# Detuning and loading of a microwave cavity by a thin plasma

Dear colleague,

Two readings on your hydrogen cavity, the rise of its resonance frequency and the drop of its quality factor, determine the electron collision frequency without any knowledge of the density profile. The six problems below derive this link and then apply it to a discharge just after breakdown.

**Conventions.** Fields are real parts of complex amplitudes times $e^{-i\omega t}$. A decaying free oscillation has $\omega=\omega_r-i\omega_r/(2Q)$, so its energy falls as $e^{-\omega_r t/Q}$. The electron charge is $-e$, its mass $m$. The relative permittivity is $\varepsilon$, and $n_0$ is the peak electron density, with $\omega_{p0}^2=n_0e^2/(\varepsilon_0 m)$.

**Premises.** The electrons are cold and unmagnetised, the ions are at rest, and the density is steady during a reading. The collision frequency $\nu$ is the same everywhere and for all electron velocities. The plasma is thin in the sense $|\varepsilon-1|\ll1$, and results are kept to first order in $\varepsilon-1$.

## Problem 1. What permittivity do the electrons produce?

Find $\varepsilon$ at a point of density $n$, and the mean power absorbed per volume.

**Solution.** The equation of motion is

$$m\frac{d\mathbf v}{dt}=-e\mathbf E-m\nu\mathbf v .$$

With the chosen time factor, $\mathbf v=-e\mathbf E/[m(\nu-i\omega)]$. The current density $-en\mathbf v=\sigma\mathbf E$ gives

$$\sigma=\frac{\varepsilon_0\omega_p^2}{\nu-i\omega},\qquad \omega_p^2=\frac{ne^2}{\varepsilon_0m}.$$

Ampère's law contains $\sigma\mathbf E-i\omega\varepsilon_0\mathbf E=-i\omega\varepsilon_0\varepsilon\mathbf E$, hence $\varepsilon=1+i\sigma/(\varepsilon_0\omega)$, or

$$\varepsilon-1=-\frac{\omega_p^2}{\omega(\omega+i\nu)}=-\frac{\omega_p^2}{\omega^2+\nu^2}+i\,\frac{\nu}{\omega}\,\frac{\omega_p^2}{\omega^2+\nu^2}.$$

The mean absorbed power per volume at real $\omega$ is

$$\tfrac12\,\mathrm{Re}\,\sigma\,|\mathbf E|^2=\frac{\varepsilon_0\omega_p^2\,\nu}{2(\omega^2+\nu^2)}\,|\mathbf E|^2 .$$

The imaginary part of $\varepsilon-1$ is $-\nu/\omega$ times the real part. This ratio does not contain the density.

## Problem 2. How does a small change of permittivity move a resonance?

An empty cavity with perfectly conducting walls has a mode $\mathbf E_0,\mathbf H_0$ at real frequency $\omega_0$. The mode is isolated: its distance from every mode to which the plasma couples it is large compared with the shift. Find the complex frequency shift when the plasma is present.

**Solution.** With plasma,

$$\nabla\times\mathbf E=i\omega\mu_0\mathbf H,\qquad \nabla\times\mathbf H=-i\omega\varepsilon_0\varepsilon\mathbf E .$$

The conjugated equations of the empty cavity are

$$\nabla\times\mathbf E_0^*=-i\omega_0\mu_0\mathbf H_0^*,\qquad \nabla\times\mathbf H_0^*=i\omega_0\varepsilon_0\mathbf E_0^* .$$

Expand $\nabla\cdot(\mathbf E_0^*\times\mathbf H+\mathbf E\times\mathbf H_0^*)$ and integrate over the cavity. The surface term vanishes because both electric fields are normal to the wall. What remains is

$$(\omega-\omega_0)\int(\varepsilon_0\mathbf E_0^*\!\cdot\mathbf E+\mu_0\mathbf H_0^*\!\cdot\mathbf H)\,dV=-\omega\varepsilon_0\int(\varepsilon-1)\,\mathbf E_0^*\!\cdot\mathbf E\,dV .$$

The right side already contains $\varepsilon-1$. To first order, therefore, the fields may be replaced by $\mathbf E_0,\mathbf H_0$, and $\omega$ on the right and inside $\varepsilon$ by $\omega_0$. Integrating $\nabla\cdot(\mathbf E_0\times\mathbf H_0^*)$ in the same way gives $\int\varepsilon_0|\mathbf E_0|^2dV=\int\mu_0|\mathbf H_0|^2dV$. Hence

$$\frac{\delta\omega}{\omega_0}=-\frac{\int(\varepsilon-1)|\mathbf E_0|^2\,dV}{2\int|\mathbf E_0|^2\,dV}.$$

## Problem 3. How are shift and loss linked?

Insert the plasma permittivity and separate the real frequency shift $\Delta\omega$ from the plasma quality factor $Q_p$.

**Solution.** Define the filling factor, which weights the density with the electric field energy:

$$F=\frac{\int n\,|\mathbf E_0|^2\,dV}{n_0\int|\mathbf E_0|^2\,dV}.$$

The integrals run over the whole cavity, with $n=0$ outside the plasma. Since $\nu$ is uniform, it leaves the integral:

$$\frac{\delta\omega}{\omega_0}=\frac{F\omega_{p0}^2}{2\omega_0(\omega_0+i\nu)}=\frac{F\omega_{p0}^2}{2(\omega_0^2+\nu^2)}\left(1-i\frac{\nu}{\omega_0}\right).$$

The real part is $\Delta\omega/\omega_0$. By the convention for decay, the imaginary part is $-1/(2Q_p)$. Therefore

$$\boxed{\frac{\Delta\omega}{\omega_0}=\frac{F\omega_{p0}^2}{2(\omega_0^2+\nu^2)},\qquad \frac1{Q_p}=2\,\frac{\nu}{\omega_0}\,\frac{\Delta\omega}{\omega_0}}$$

The shift is upward because the real part of $\varepsilon-1$ is negative.

The absorbed power gives the same loss. The stored energy is $W=\tfrac12\varepsilon_0\int|\mathbf E_0|^2dV$, the electric and magnetic halves being equal. Dividing the absorbed power of Problem 1 by $\omega_0W$ yields

$$\frac1{Q_p}=\frac{F\omega_{p0}^2\,\nu}{\omega_0(\omega_0^2+\nu^2)},$$

which agrees with the boxed pair.

Measured in units of the plasma's own linewidth $\omega_0/Q_p$, the detuning is

$$\frac{\Delta\omega}{\omega_0/Q_p}=\frac{\omega_0}{2\nu}.$$

For $\nu>\omega_0/2$ the resonance moves by less than the width that the plasma adds.

## Problem 4. Does a completely filled cavity agree?

Let the density be uniform up to the walls, so that $F=1$. Find the resonance condition without perturbation theory and expand it.

**Solution.** With uniform $\varepsilon$ the empty-cavity electric field still satisfies the wave equation and the wall condition, provided that $\omega^2\varepsilon(\omega)=\omega_0^2$. Set $y=\omega/\omega_0$, $G=\nu/\omega_0$ and $P=\omega_{p0}^2/\omega_0^2$. Then

$$y^2-\frac{Py}{y+iG}=1,\qquad\text{so}\qquad P=\frac{(y^2-1)(y+iG)}{y}.$$

At $y=1$ the density parameter $P$ vanishes and $dP/dy=2(1+iG)$. To first order in $P$,

$$y-1=\frac{P}{2(1+iG)},$$

which is the complex shift of Problem 3 at $F=1$.

## Problem 5. What is the filling factor in a growth cavity?

Take a cylindrical cavity of radius $a=$ 90 mm, tuned to 2.45 GHz in the TM$_{012}$ mode. The discharge vessel stands on the end plate $z=0$. Its radius $b=$ 50 mm and height $h=$ 30 mm are assumed, and its wall is assumed to have unit permittivity. The substrate is taken as a flush part of the conducting end plate. For the density, assume the fundamental diffusion mode of the vessel,

$$n=n_0\,J_0(\chi r/b)\,\sin(\pi z/h),\qquad J_0(\chi)=0,$$

with $\chi$ the first zero. Find the cavity length $L$ and $F$.

**Solution.** Let $k_r=\chi/a$, $k_z=2\pi/L$ and $q=k_z/k_r$. Up to a common amplitude the mode is

$$E_z=J_0(k_rr)\cos k_zz,\qquad E_r=q\,J_1(k_rr)\sin k_zz .$$

It has zero divergence and meets the wall conditions. From $\omega_0^2/c^2=k_r^2+k_z^2$,

$$L=\frac{2\pi}{\sqrt{\omega_0^2/c^2-\chi^2/a^2}},$$

which gives $L=$ 143 mm.

Both radial integrals $\int_0^aJ_0^2(k_rr)\,r\,dr$ and $\int_0^aJ_1^2(k_rr)\,r\,dr$ equal $a^2J_1^2(\chi)/2$, and both axial integrals equal $L/2$. So

$$\int|\mathbf E_0|^2dV=\frac{\pi a^2L}{2}\,J_1^2(\chi)\,(1+q^2).$$

For the numerator, define with $s=r/b$

$$S_j=\int_0^1J_0(\chi s)\,J_j^2(\chi sb/a)\,s\,ds,\qquad j=0,1 .$$

The axial integrals with $\cos^2k_zz$ (upper sign) and $\sin^2k_zz$ (lower sign) are $(h/\pi)\,\zeta_\pm$, where

$$\zeta_\pm=1\pm\frac{\pi^2(1+\cos\theta)}{2(\pi^2-\theta^2)},\qquad \theta=2k_zh\neq\pi .$$

Collecting the factors,

$$F=\frac{4b^2h}{\pi a^2L\,J_1^2(\chi)(1+q^2)}\left(S_0\zeta_++q^2S_1\zeta_-\right).$$

The model gives $F=$ 0.0208.

The mode is isolated as Problem 2 requires. An axisymmetric scalar permittivity couples TM$_{012}$ to axisymmetric TM modes alone: other azimuthal orders integrate to zero over the angle, and axisymmetric TE modes have an electric field perpendicular to $E_r$ and $E_z$. The neighbours in this family are TM$_{011}$ at 1.65 GHz and TM$_{020}$ at 2.93 GHz.

## Problem 6. What do two readings say just after breakdown?

Suppose that your cavity, with the hydrogen already admitted, has an unloaded quality factor $Q_0=$ 8000 before breakdown. Just after breakdown the resonance lies 0.5 MHz higher and the unloaded quality factor is $Q_1=$ 1200. "Unloaded" means that the loss through the coupling port has been removed from both values. Find $\nu$ and $n_0$, and check that the plasma is thin.

**Solution.** To first order the wall and the plasma absorb power in the same mode field, so their losses add:

$$\frac1{Q_p}=\frac1{Q_1}-\frac1{Q_0}.$$

This gives $Q_p=$ 1410. The small frequency offset due to the walls is present in both frequency readings and cancels from their difference.

The relative shift is $\Delta\omega/\omega_0=$ 2.04 × 10⁻⁴. The link of Problem 3, solved for the collision frequency, reads

$$\nu=\frac{\omega_0}{2Q_p\,(\Delta\omega/\omega_0)} .$$

It yields $\nu/\omega_0=$ 1.74, or $\nu=$ 2.67 × 10¹⁰ s⁻¹. Neither $F$ nor the assumed vessel has entered.

The density does need $F$:

$$n_0=\frac{\varepsilon_0m}{e^2}\,\frac{2(\omega_0^2+\nu^2)}{F}\,\frac{\Delta\omega}{\omega_0}.$$

With the model value of $F$, $n_0=$ 5.87 × 10¹⁵ m⁻³. If another density profile doubled $F$, the same readings would halve $n_0$ and leave $\nu$ unchanged.

At the density peak,

$$|\varepsilon-1|=\frac{\omega_{p0}^2}{\omega_0\sqrt{\omega_0^2+\nu^2}},$$

which is 0.0394. It is below one tenth, so the model state is consistent with the premise of a thin plasma. The distances to both neighbouring modes exceed the shift by a factor of more than 500.

The two readings also remove an ambiguity. At fixed density and $F$, the loss is proportional to $\nu/(\omega_0^2+\nu^2)$, which is unchanged when $\nu$ is replaced by $\omega_0^2/\nu$. A loss reading with known density would thus also admit $\nu=$ 8.87 × 10⁹ s⁻¹. That second solution would multiply the frequency shift by $\nu^2/\omega_0^2$, with $\nu$ the value found above, and place the resonance 1.51 MHz above the empty cavity. The reading of 0.5 MHz rules it out.

The plasma linewidth $\omega_0/(2\pi Q_p)$ is the same at both candidate collision frequencies, 1.74 MHz, whereas the frequency shift $\Delta\omega/2\pi$ differs between them. Both quantities are plotted against $\nu/\omega_0$ for fixed $\omega_0$, $n_0=$ 5.87 × 10¹⁵ m⁻³ and $F=$ 0.0208. The linewidth passes through a maximum at $\nu=\omega_0$ and so takes each lower value twice, while the shift falls steadily and takes each value only once.

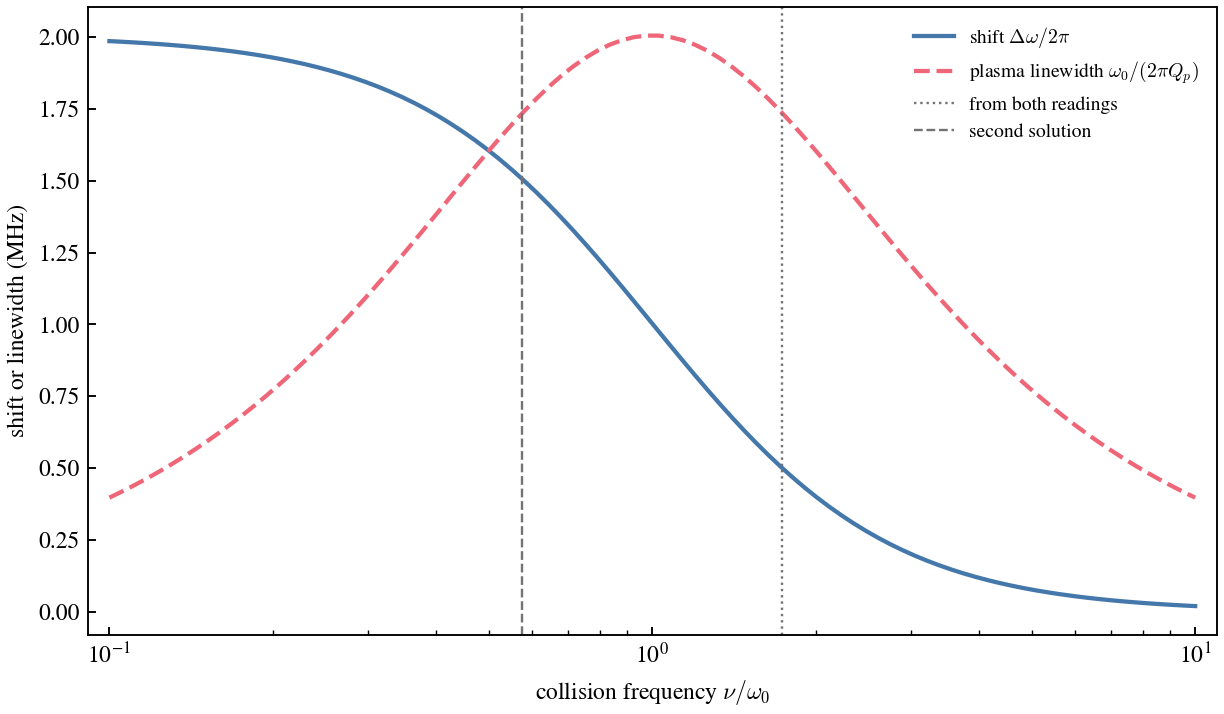

